Appendix. Noise-limited resolution in the inversion of particle size data

Conventions. The size variable is x = ln(d/d₀), with d the particle diameter and d₀ = 1 nm. The function f(x) is the expected number of sampled particles per unit of x, so that ∫ f dx = N is the expected total count. Fourier transforms are F(q) = ∫ f(x) exp(−iqx) dx, with inverse f(x) = (1/2π) ∫ F(q) exp(iqx) dq. The wavenumber q is a pure number, taken positive, and integrals without limits run from −∞ to ∞. E[·] is the mean over repeated samples of the same suspension.

The instrument is a single-particle light-scattering counter. Each particle gives one pulse, and the pulse heights form the recorded spectrum. Five premises hold throughout:
– the particles are spheres of one material in the Rayleigh regime, so the pulse height scales as d⁶;
– the pulse height carries a random factor exp(u), where u is Gaussian with mean zero and standard deviation τ, the same for all sizes and independent from particle to particle;
– the particles in the sampled volume follow Poisson statistics;
– every particle is counted, and pulses do not overlap;
– detector background is left out.

Problem 1. From pulse height to a blur in ln d

A particle of diameter d gives the pulse height V = C d⁶ exp(u). The instrument assigns to it the apparent size x′ = ln[(V/C)^(1/6)/d₀]. (a) Find the distribution of x′ for given x. (b) Express the expected density g(x′) of apparent sizes through f. (c) What happens if the instrument uses a wrong constant C₁ in place of C?

Solution.

(a) Inserting V gives (V/C)^(1/6) = d exp(u/6), hence

x′ = x + u/6.

The shift u/6 is Gaussian with mean zero and standard deviation

s = τ/6.

Its probability density is K(y) = exp[−y²/(2s²)] / [s √(2π)].

(b) The particles between x and x + dx number f(x) dx on average, and each lands at x′ with density K(x′ − x). Summing over x gives

g(x′) = ∫ K(x′ − x) f(x) dx.

The blur is a convolution because s does not depend on x. This follows from the power law together with a relative pulse error that is the same for all sizes.

(c) With C₁ the apparent size becomes x + u/6 + δ, where δ = (1/6) ln(C/C₁). The whole spectrum moves by δ, and its transform is multiplied by exp(−iqδ), a factor of modulus one. The refractive index of the particles enters through C. An error in it therefore displaces the size distribution on the x axis and leaves the moduli of all Fourier components unchanged.

Problem 2. Damping of a Fourier component

(a) Find the factor by which the blur multiplies F(q). (b) By what factor must an inversion multiply the recorded component? Evaluate it for sq = 1, 2 and 3.

Solution.

(a) Transform g and substitute y = x′ − x:

G(q) = ∫ f(x) exp(−iqx) dx · ∫ K(y) exp(−iqy) dy.

In the second integral, complete the square in the exponent:

−y²/(2s²) − iqy = −(y + is²q)²/(2s²) − s²q²/2.

The Gaussian is an entire function and vanishes at large |Re y| within the strip between the real axis and its shifted copy. The path can therefore be moved by the constant is²q, and the remaining integral equals one. Thus

G(q) = exp(−s²q²/2) F(q).

(b) The inverse factor is

A(q) = exp(s²q²/2).

Its values are:

sq = 1: A = 1.65
sq = 2: A = 7.39
sq = 3: A = 90.0

Since A(q) is finite for every q, noise-free data would return every component. A limit to the resolution has to come from the noise.

Problem 3. Counting noise in the Fourier component

From the recorded sizes x′ⱼ one forms Ĝ(q) = Σⱼ exp(−iqx′ⱼ). Find its mean and its mean square fluctuation.

Solution.

Divide the x′ axis into narrow cells of width Δx, centred at xₖ. Independent random shifts turn a Poisson set of points into another Poisson set, so the cell counts nₖ are independent Poisson numbers with means g(xₖ)Δx. For narrow cells

Ĝ(q) = Σₖ nₖ exp(−iqxₖ).

The mean is Σₖ g(xₖ) exp(−iqxₖ) Δx, which tends to G(q). In the mean square of Ĝ − G the cross terms between different cells vanish by independence, and each phase factor has modulus one. What remains is the sum of the variances of the counts, and a Poisson variance equals its mean:

E|Ĝ − G|² = Σₖ g(xₖ) Δx → ∫ g dx = N.

The last step uses ∫ K dy = 1. The rms noise is √N at every q, whatever the shape of the distribution.

This fixes the meaning of the spectral signal-to-noise ratio. It is the amplitude ratio

R(q) = |F(q)| / √N,

which compares the component before blurring with the noise in the record. If a power ratio R² is quoted instead, ln R is to be replaced by ½ ln(R²).

Problem 4. The cutoff wavenumber

Call a component recoverable if its estimate has an rms error smaller than |F(q)|. "Without prior information" means that the estimate is unbiased for every possible f. (a) Find the error of the direct inversion. (b) Show that no other bounded weighting of the recorded sizes is unbiased for every f. (c) Find the limit of the recoverable band when R does not depend on q.

Solution.

(a) The direct inversion is F̂(q) = exp(s²q²/2) Ĝ(q). By Problem 2 its mean is F(q), and by Problem 3 its rms error is √N exp(s²q²/2). Relative to the signal the error is

ρ(q) = exp(s²q²/2) / R(q).

(b) Take any estimate Σⱼ w(x′ⱼ) with a bounded function w. Its mean is ∫ f(x) [∫ K(y − x) w(y) dy] dx. For this to equal F(q) for every f, including distributions concentrated at a single size, one needs

∫ K(y − x) w(y) dy = exp(−iqx) for every x.

The choice w(y) = exp(s²q²/2) exp(−iqy) satisfies this, and it is the direct inversion. The difference v of two bounded solutions obeys ∫ K(y − x) v(y) dy = 0. In Fourier space this reads exp(−s²k²/2) · v̂(k) = 0. The Gaussian factor has no zero, so v̂ = 0, and v vanishes apart from a set of measure zero. The direct inversion is therefore the one bounded weighting that is unbiased for every f, and its error cannot be lowered within this class.

(c) The condition ρ < 1 reads exp(s²q²/2) < R. For R > 1, taking logarithms gives q < q_max with

q_max = √(2 ln R) / s.

For R ≤ 1 no component with q > 0 is recoverable. Where R varies with q, the condition exp(s²q²/2) < R(q) is to be applied at each q separately.

Problem 5. What prior information changes

Suppose that, before the measurement, the component F(q) is known to have mean zero and mean square P = R²N, with N fixed. R now stands for the rms ratio in this prior. Consider estimates wF̂ with a real number w. (a) Find the best w and the remaining mean square error. (b) Evaluate both at q = κ q_max.

Solution.

(a) Write F̂ = F + η. For any given F the noise η has mean zero and mean square B = N exp(s²q²). The error is wF̂ − F = (w − 1)F + wη, and its cross term averages to zero:

M(w) = (1 − w)² P + w² B.

Setting dM/dw = −2(1 − w)P + 2wB to zero gives

w = P/(P + B) = R² / [R² + exp(s²q²)].

The second derivative 2(P + B) is positive, so this is the minimum. Its value is M = PB/(P + B) = (1 − w)P.

(b) At q = κ q_max one has s²q² = 2κ² ln R, so exp(s²q²) = R^(2κ²) and

w = 1 / [1 + R^(2(κ² − 1))].

At the cutoff, κ = 1 and w = 1/2: the data remove half of the prior variance. For κ > 1 and R > 1 the weight is below 1/2, and more than half of the prior variance remains. Beyond q_max the prior pulls the estimate towards zero and keeps its mean square error below P.

Problem 6. Size distributions with fine structure

(a) A distribution has a ripple of contrast b, with 0 < b ≤ 1, on a window of length L that holds a whole number of periods Λ:

f(x) = (N/L) [1 + b cos(q(x − x₁))] for x₁ < x < x₁ + L, with q = 2π/Λ,

and f = 0 elsewhere. Find R at this q and the count needed to recover the ripple. (b) Find an upper bound on the recoverable q for any f with expected count N > 1. (c) Find the cutoff for a log-normal distribution whose standard deviation in x is σ.

Solution.

(a) Over whole periods the constant term integrates to zero against exp(−iqx), and the cosine contributes half of its amplitude. Hence |F(q)| = bN/2 and

R = b√N / 2.

This value is the same for ripples of any period, so the cutoff of Problem 4 applies to the whole family. The ripple is recoverable if exp(s²q²/2) < b√N/2, that is, if

N > (4/b²) exp(4π²s²/Λ²).

(b) Since f is nowhere negative, |F(q)| ≤ ∫ f dx = N, so R(q) ≤ √N. A recoverable component must therefore satisfy

q < √(ln N) / s.

A set of sharp sizes spaced by 2π/q in x has |F(q)| = N, so the bound on R can be reached.

(c) The log-normal distribution is a Gaussian in x. By the integral of Problem 2 its transform has the modulus N exp(−σ²q²/2), and R(q) = √N exp(−σ²q²/2). The condition exp(s²q²/2) < R(q) becomes

q < √[ln N / (s² + σ²)].

The width of the population adds to the blur in quadrature.

Problem 7. Light-scattering spectra of a diluted ceria slurry

A model ceria slurry has an assumed particle concentration c = 10¹² per cm³. It is diluted by an assumed factor D = 10⁷, and a volume of 0.4 cm³ passes through the counter. The assumed sensing volume is 10⁻⁷ cm³, and the assumed spread of the logarithm of the pulse height is τ = 0.6. The results below belong to this model.

(a) Find the expected count and the probability that a particle shares the sensing volume with another. (b) Find the finest recoverable ripple of contrast b = 1, as a ratio of successive crest diameters. (c) Compare two ways to finer resolution: more counts and a narrower pulse spread. (d) Find the cutoff for a log-normal abrasive population with the assumed width σ = 0.15. (e) How much weight do the data carry at κ = 1.2 if a prior with the R of part (b) is used?

Solution.

(a) The expected count is the diluted concentration times the sampled volume:

N = (c/D) × 0.4 cm³ = 40000.

The other particles in the sensing volume follow a Poisson law with mean μ = (c/D) × 10⁻⁷ cm³. At least one of them is present with probability 1 − exp(−μ) = 0.00995. The premise of separate pulses sets these coincidences aside.

(b) Problem 1 gives s = τ/6 = 0.100, and Problem 6 gives R = b√N/2 = 100. The cutoff is

q_max = √(2 ln R)/s = 30.3.

The shortest period is Λ = 2π/q_max = 0.207, and the ratio of successive crest diameters is exp(Λ) = 1.23. A window that starts at an assumed diameter of 30 nm and holds three such periods ends at 55.8 nm. Ripples with a smaller diameter ratio are not recoverable without prior information. For any distribution with this count, Problem 6 bounds the recoverable wavenumbers by √(ln N)/s = 32.6.

(c) With the same s and b, other expected counts give:

N | q_max | diameter ratio exp(2π/q_max)
10⁴ | 28.0 | 1.252
10⁶ | 35.3 | 1.195
10⁸ | 41.3 | 1.164

To reach a diameter ratio of 1.15, set Λ = ln 1.15 in the count condition of Problem 6. The count must exceed 2.40 × 10⁹.

Halving τ halves s and doubles q_max at the original count. The diameter ratio then falls to 1.11, which is below 1.15. To double q_max through counting alone, ln R must grow fourfold, so R must rise to R⁴. With R = b√N/2 this requires the count b⁶N⁴/64 = 4.00 × 10¹⁶. In this model, halving the pulse spread gives the same cutoff as that count.

The diameter ratio exp(2π/q_max) of the finest recoverable ripple is plotted against the expected count N for τ = 0.6 and τ = 0.3, with the contrast fixed at b = 1. It falls only slowly as N grows, and at the larger spread it reaches 1.15 only at N = 2.40 × 10⁹. At the smaller spread it lies below 1.15 over the whole plotted range.

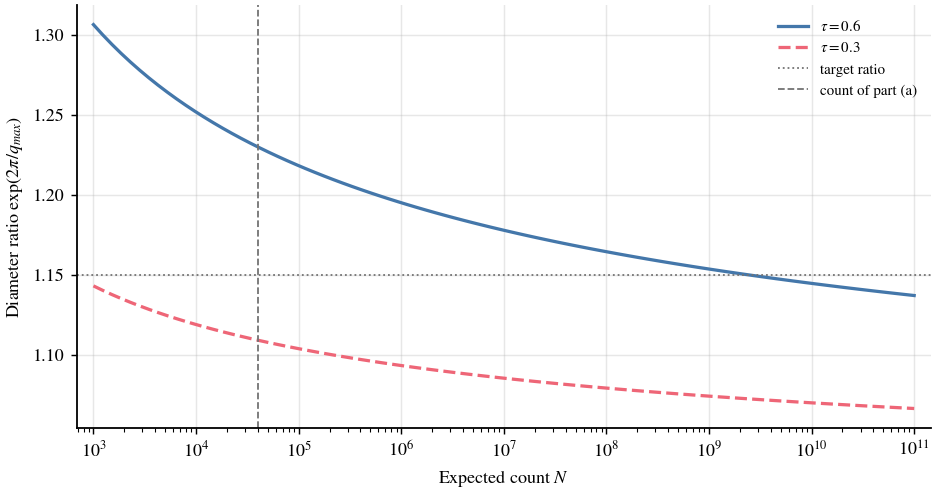

(d) For the log-normal population the cutoff is √[ln N/(s² + σ²)] = 18.1. It lies below the bound 32.6 of part (b), because the smooth population has little amplitude at high q.

(e) At q = 1.2 q_max the weight of the data is w = 1/[1 + R^(2(κ² − 1))] = 0.0171. The fraction of the prior variance that remains is 1 − w = 0.983. 